\section*{Escape and linear ageing of isolated Si--H bonds}

\subsection*{Model and conventions}

A Si--H bond sits at the plane $z=0$, the interface between the channel and the gate stack of a transistor. The gate stack is modelled as the homogeneous half-space $z>0$, in which released hydrogen diffuses with coefficient $D$. The reaction zone of the bond is the hemisphere of radius $a$ centred on it, and $r$ is the distance from its centre. The model has four premises.

\begin{enumerate}
\item An intact bond breaks at the constant rate $k_f$. Its hydrogen atom is released at $r=a$, with equal probability per unit area of the hemisphere.
\item While the bond is broken, its hydrogen is recaptured at the rate $k_r c(a,t)$. Here $c(r,t)$ is the probability density of the atom, so $k_r$ has the dimension volume per time.
\item The interface outside the reaction zone reflects hydrogen, and the half-space is unbounded.
\item The bonds are isolated: a hydrogen atom can be recaptured by its parent bond and by no other.
\end{enumerate}

Premises 1 to 3 make $c$ depend on $r$ and $t$ alone. ``Escape'' means that the atom is never recaptured. The number of bonds is $N_0$, all intact at $t=0$.

\subsection*{Problem 1: the escape probability}

Find the probability $p$ that a hydrogen atom released at $t=0$ escapes.

\paragraph{Solution.} Let $C(r)=\int_0^\infty c(r,t)\,dt$. For $r>a$ the density vanishes at $t=0$ and again as $t\to\infty$. Integrating the diffusion equation $\partial c/\partial t=D\nabla^2c$ over all times therefore gives
\begin{equation}
\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dC}{dr}\right)=0 ,\qquad C(r)=C(a)\,\frac{a}{r},
\end{equation}
where $C\to0$ at large $r$ has fixed the second constant. The probability that leaves through the hemisphere for good is
\begin{equation}
-2\pi a^2D\,C'(a)=2\pi Da\,C(a),
\end{equation}
and the probability of recapture is $k_rC(a)$. The two add up to one, so $C(a)=1/(2\pi Da+k_r)$ and
\begin{equation}
p=\frac{2\pi Da}{2\pi Da+k_r}.
\label{eq:p}
\end{equation}
The factor $2\pi$ is the solid angle of the half-space. For $k_r\ll2\pi Da$ the escape probability tends to 1, and for $k_r\gg2\pi Da$ it tends to $2\pi Da/k_r$.

\subsection*{Problem 2: capture by a distant zone}

A hydrogen atom starts at distance $r>a$ from a single broken bond, which is now the only reaction zone. Find the probability $u(r)$ that this bond captures it.

\paragraph{Solution.} As a function of the starting point, the capture probability of a diffusing particle obeys $\nabla^2u=0$ outside the zone. It has zero normal derivative on the reflecting plane and vanishes at large distance. A function of $r$ alone meets these conditions, so $u\propto1/r$. An atom that starts at $r=a$ is captured with probability $1-p$ by Problem 1. Hence
\begin{equation}
u(r)=(1-p)\,\frac{a}{r}.
\label{eq:u}
\end{equation}
This probability measures what premise 4 leaves out when a second broken bond lies at distance $r$.

\subsection*{Problem 3: how long recapture takes}

Find the probability $S(t)$ that an atom released at time zero has not been recaptured by time $t$.

\paragraph{Solution.} A hat denotes the Laplace transform $\hat c(r,s)=\int_0^\infty e^{-st}c(r,t)\,dt$. With $q=\sqrt{s/D}$, the solution of $s\hat c=D\nabla^2\hat c$ that decays at large $r$ is
\begin{equation}
\hat c(r,s)=\hat c(a,s)\,\frac{a}{r}\,e^{-q(r-a)} .
\end{equation}
The unit release at $r=a$ is balanced by the outward flux and by recapture:
\begin{equation}
1=\left[2\pi Da(1+qa)+k_r\right]\hat c(a,s).
\end{equation}
The probability density of the recapture time has the transform $k_r\hat c(a,s)$. Since $S$ is one minus the time integral of that density, $\hat S=[1-k_r\hat c(a,s)]/s$. Equation (\ref{eq:p}) gives $1+k_r/(2\pi Da)=1/p$, and therefore
\begin{equation}
\hat S(s)=\frac1s\,\frac{1+qa}{1/p+qa}
=\frac ps+\frac{1-p}{\sqrt s\left(\sqrt s+\beta\right)},
\qquad \beta=\frac{\sqrt D}{pa}.
\end{equation}
The inverse transform of $1/[\sqrt s(\sqrt s+\beta)]$ is $e^{\beta^2t}\,\mathrm{erfc}(\beta\sqrt t)$, so
\begin{equation}
S(t)=p+(1-p)\,e^{x^2}\mathrm{erfc}(x),\qquad x=\frac{\sqrt{Dt}}{pa}.
\label{eq:S}
\end{equation}
At $t=0$ this gives $S=1$, and as $t\to\infty$ it gives $S=p$, in agreement with Problem 1.

The approach to $p$ can be bounded. In $\mathrm{erfc}(x)=(2/\sqrt\pi)\int_x^\infty e^{-w^2}dw$ the integrand grows if it is multiplied by $w/x\ge1$. The integral can then be done, and $e^{x^2}\mathrm{erfc}(x)\le1/(x\sqrt\pi)$. Hence
\begin{equation}
0\le S(t)-p\le\frac{p(1-p)\,a}{\sqrt{\pi Dt}}.
\label{eq:tail}
\end{equation}

\subsection*{Problem 4: the ageing law}

Let $P(t)$ be the probability that a bond is intact at time $t$, and $B=1-P$ the probability that it is broken. Show that $P$ approaches $\exp(-pk_ft)$ when $k_fa^2/D\to0$ at fixed $k_ft$, and bound the difference.

\paragraph{Solution.} The bond is broken at time $t$ if its last release took place at some $t'\le t$ and the atom has not been recaptured since. Summing over $t'$ gives
\begin{equation}
1-P(t)=k_f\int_0^tP(t')\,S(t-t')\,dt'.
\label{eq:renewal}
\end{equation}
Split $S$ into $p$ and the remainder $S-p$. With $\lambda=pk_f$,
\begin{equation}
P(t)=1-\lambda\int_0^tP(t')\,dt'-\delta(t),\qquad
\delta(t)=k_f\int_0^tP(t')\,[S(t-t')-p]\,dt'.
\end{equation}
Because $0\le P\le1$, inequality (\ref{eq:tail}) can be integrated to yield
\begin{equation}
0\le\delta(t)\le\delta_m(t)=2p(1-p)\,k_fa\,\sqrt{\frac{t}{\pi D}} .
\label{eq:dm}
\end{equation}
The function $e^{-\lambda t}$ satisfies the same integral equation with $\delta=0$. The difference $Y=P-e^{-\lambda t}$ therefore obeys $Y+\lambda\int_0^tY\,dt'=-\delta$. This is a linear first-order equation for $\int_0^tY\,dt'$, and its solution is
\begin{equation}
Y(t)=-\delta(t)+\lambda\int_0^te^{-\lambda(t-t')}\delta(t')\,dt'.
\label{eq:Y}
\end{equation}
The first term lies between $-\delta_m(t)$ and 0. Since $\delta_m$ grows with time, the second lies between 0 and $\delta_m(t)(1-e^{-\lambda t})$. Thus
\begin{equation}
\left|P(t)-e^{-pk_ft}\right|\le\delta_m(t).
\end{equation}
Written as $\delta_m=2p(1-p)\sqrt{(k_fa^2/D)(k_ft)/\pi}$, the bound vanishes in the stated limit. The mean number of broken bonds is then
\begin{equation}
N(t)=N_0\left[1-\exp(-pk_ft)\right].
\label{eq:law}
\end{equation}

\subsection*{Problem 5: the window of linear ageing}

Find the times at which $N(t)$ grows linearly with slope $N_0pk_f$, and the slope at $t=0$.

\paragraph{Solution.} For $y\ge0$ the inequalities $y-y^2/2\le1-e^{-y}\le y$ hold. With $y=pk_ft$ and the bound of Problem 4, the relative distance of $B(t)$ from $pk_ft$ satisfies
\begin{equation}
\left|\frac{B(t)}{pk_ft}-1\right|\le\frac{2(1-p)\,a}{\sqrt{\pi Dt}}+\frac{pk_ft}{2}.
\label{eq:window}
\end{equation}
Both terms are small if
\begin{equation}
\frac{a^2}{D}\ll t\ll\frac{1}{pk_f}.
\end{equation}
In this window $N\simeq N_0pk_ft$, and the logarithmic slope $d\ln N/d\ln t$ is 1.

At $t=0$ itself, equation (\ref{eq:renewal}) with $P(0)=S(0)=1$ gives $dB/dt=k_f$. No atom has yet had time to return, and every release counts as a broken bond. The slope $pk_f$ applies after this transient, once atoms that will return have had time to do so.

\subsection*{Problem 6: where the quarter power comes from}

Replace the separate bonds by a uniform areal density $n_0$, and let any broken bond recapture any hydrogen atom. Let $n(t)$ be the areal density of broken bonds and $c_0(t)$ the volume density of hydrogen at the interface. Solve the planar problem for $n\ll n_0$ and $dn/dt\ll k_fn_0$.

\paragraph{Solution.} The rate equation of the uniform interface is $dn/dt=k_f(n_0-n)-k_rn\,c_0$. Under the two stated conditions it reduces to the balance
\begin{equation}
k_fn_0=k_r\,n\,c_0 .
\label{eq:balance}
\end{equation}
Each broken bond has sent one atom into the half-space, so $dn/dt$ is the flux into it. One atom per unit area, released at a reflecting plane, has the density $1/\sqrt{\pi Dt}$ at that plane after a time $t$. Superposition gives
\begin{equation}
c_0(t)=\int_0^t\frac{dn}{dt'}\,\frac{dt'}{\sqrt{\pi D(t-t')}} .
\end{equation}
Try $n=At^{1/4}$. With $t'=tv$ the integral becomes a beta function:
\begin{equation}
c_0(t)=\frac{A\,t^{-1/4}}{4\sqrt{\pi D}}\int_0^1v^{-3/4}(1-v)^{-1/2}dv
=\frac{A\,t^{-1/4}}{4\sqrt{\pi D}}\,\mathrm B\!\left(\tfrac14,\tfrac12\right).
\end{equation}
The product $n\,c_0$ is constant in time, as the balance (\ref{eq:balance}) demands, and
\begin{equation}
n(t)=\left[\frac{4\sqrt{\pi D}\,k_fn_0}{k_r\,\mathrm B(\frac14,\frac12)}\right]^{1/2}t^{1/4}.
\end{equation}
The ratio $(dn/dt)/(k_fn_0)$ falls as $t^{-3/4}$, so the second condition is met at late times, and the first bounds the time from above.

The two laws differ in their recapture term. In the planar problem the recapture rate per area is $k_rn\,c_0$, which pairs every atom with every broken bond: atoms released earlier slow down the loss of later bonds. An isolated bond meets its own atom alone. Each release then has the same chance $p$ of being final, and the loss rate per intact bond stays constant.

\subsection*{Problem 7: a nanoscale pMOSFET with ten Si--H bonds}

A model pMOSFET has a gate area of 100 nm by 40 nm, divided into ten squares of side 20 nm with one Si--H bond at the centre of each. Under constant stress the assumed parameters are $a=$ 0.2 nm, $D=$ 10⁻¹³ cm$^2$/s, $k_r=$ 1.2 × 10⁻¹⁸ cm$^3$/s and $k_f=$ 0.001 s$^{-1}$. Find the escape probability and the mean number of broken bonds. Then find the time at which three bonds are broken on average, and compare it with a quarter-power projection from a reading at 1000 s.

\paragraph{Solution.} All results of this problem are those of the model with its assumed parameters. The diffusive term is $2\pi Da=$ 1.26 × 10⁻²⁰ cm$^3$/s, and equation (\ref{eq:p}) gives
\[
p=\frac{2\pi Da}{2\pi Da+k_r}=\mbox{0.0104} .
\]
The effective loss rate per bond is $pk_f=$ 1.04 × 10⁻⁵ s$^{-1}$. The window of linear ageing lies between $a^2/D=$ 0.00400 s and $1/(pk_f)=$ 9.65 × 10⁴ s. At 1000 s the right-hand side of inequality (\ref{eq:window}) is 0.0074, so the growth there is linear to better than one percent.

Isolation is checked with equation (\ref{eq:u}). A single other broken bond at the nearest distance captures an atom with probability 0.0099. The other nine bonds are at least that far away. If all of them were broken, their nine separate capture probabilities would add up to at most 0.089. Premise 4 leaves these captures out.

The table lists the mean number of broken bonds from equation (\ref{eq:law}) with $N_0=10$, its linear form $N_0pk_ft$, and a curve $\propto t^{1/4}$ matched to equation (\ref{eq:law}) at 1000 s.

\begin{center}
\begin{tabular}{llll}
\hline
$t$ (s) & isolated bonds & linear form & quarter power\\
\hline
100 & 0.0104 & 0.0104 & 0.0580\\
1000 & 0.103 & 0.104 & 0.103\\
10000 & 0.984 & 1.04 & 0.183\\
100000 & 6.45 & 10.4 & 0.326\\
\hline
\end{tabular}
\end{center}

By the bound (\ref{eq:dm}), the transient changes the entries of the second column by at most $N_0\delta_m=$ 0.0023 at the latest time listed, and by less at earlier times.

The mean reaches three when $1-e^{-pk_ft}=3/10$, that is, at
\begin{equation}
t_3=\frac{\ln(10/7)}{pk_f},
\end{equation}
which is 3.44 × 10⁴ s. The quarter-power curve through the same reading reaches three at $t_b\,[3/N(t_b)]^4$, where $t_b$ is the time of the reading. This is 7.17 × 10⁸ s, longer than $t_3$ by the factor 2.1 × 10⁴. For isolated bonds the quarter-power projection therefore overstates the lifetime by that factor.

The isolated bonds reach a mean of three broken bonds long before the quarter-power projection does, although both curves pass through the same reading at 1000 s. Plotted against time are equation (\ref{eq:law}) and the projection matched to it, with $N_0=10$, $p=$ 0.0104 and $k_f=$ 0.001 s$^{-1}$ held fixed. The curve for isolated bonds first rises in proportion to $t$ and then levels off at ten, when all bonds are broken.

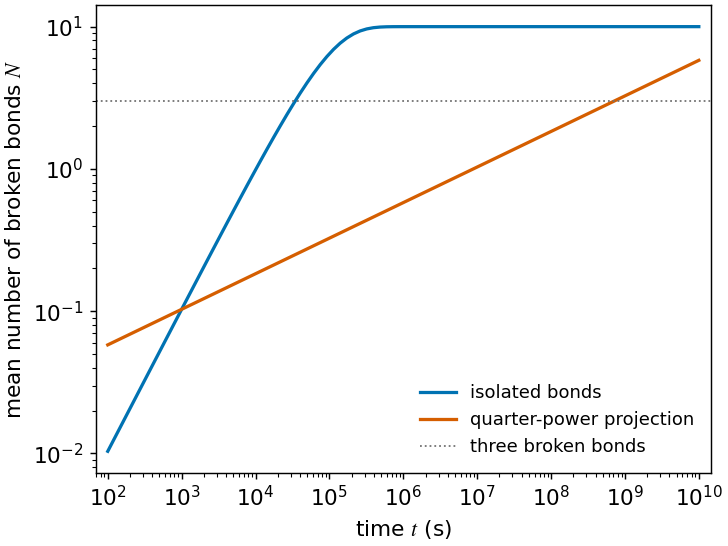

The ten bonds break independently, because each interacts with its own hydrogen alone. In the exponential law, the probability that a device has no broken bond at time $t$ is $e^{-N_0pk_ft}$. At 10000 s it equals 0.355. The number of broken bonds follows the binomial distribution with mean $N_0(1-e^{-pk_ft})$, so nominally identical devices differ in their count while their average follows equation (\ref{eq:law}).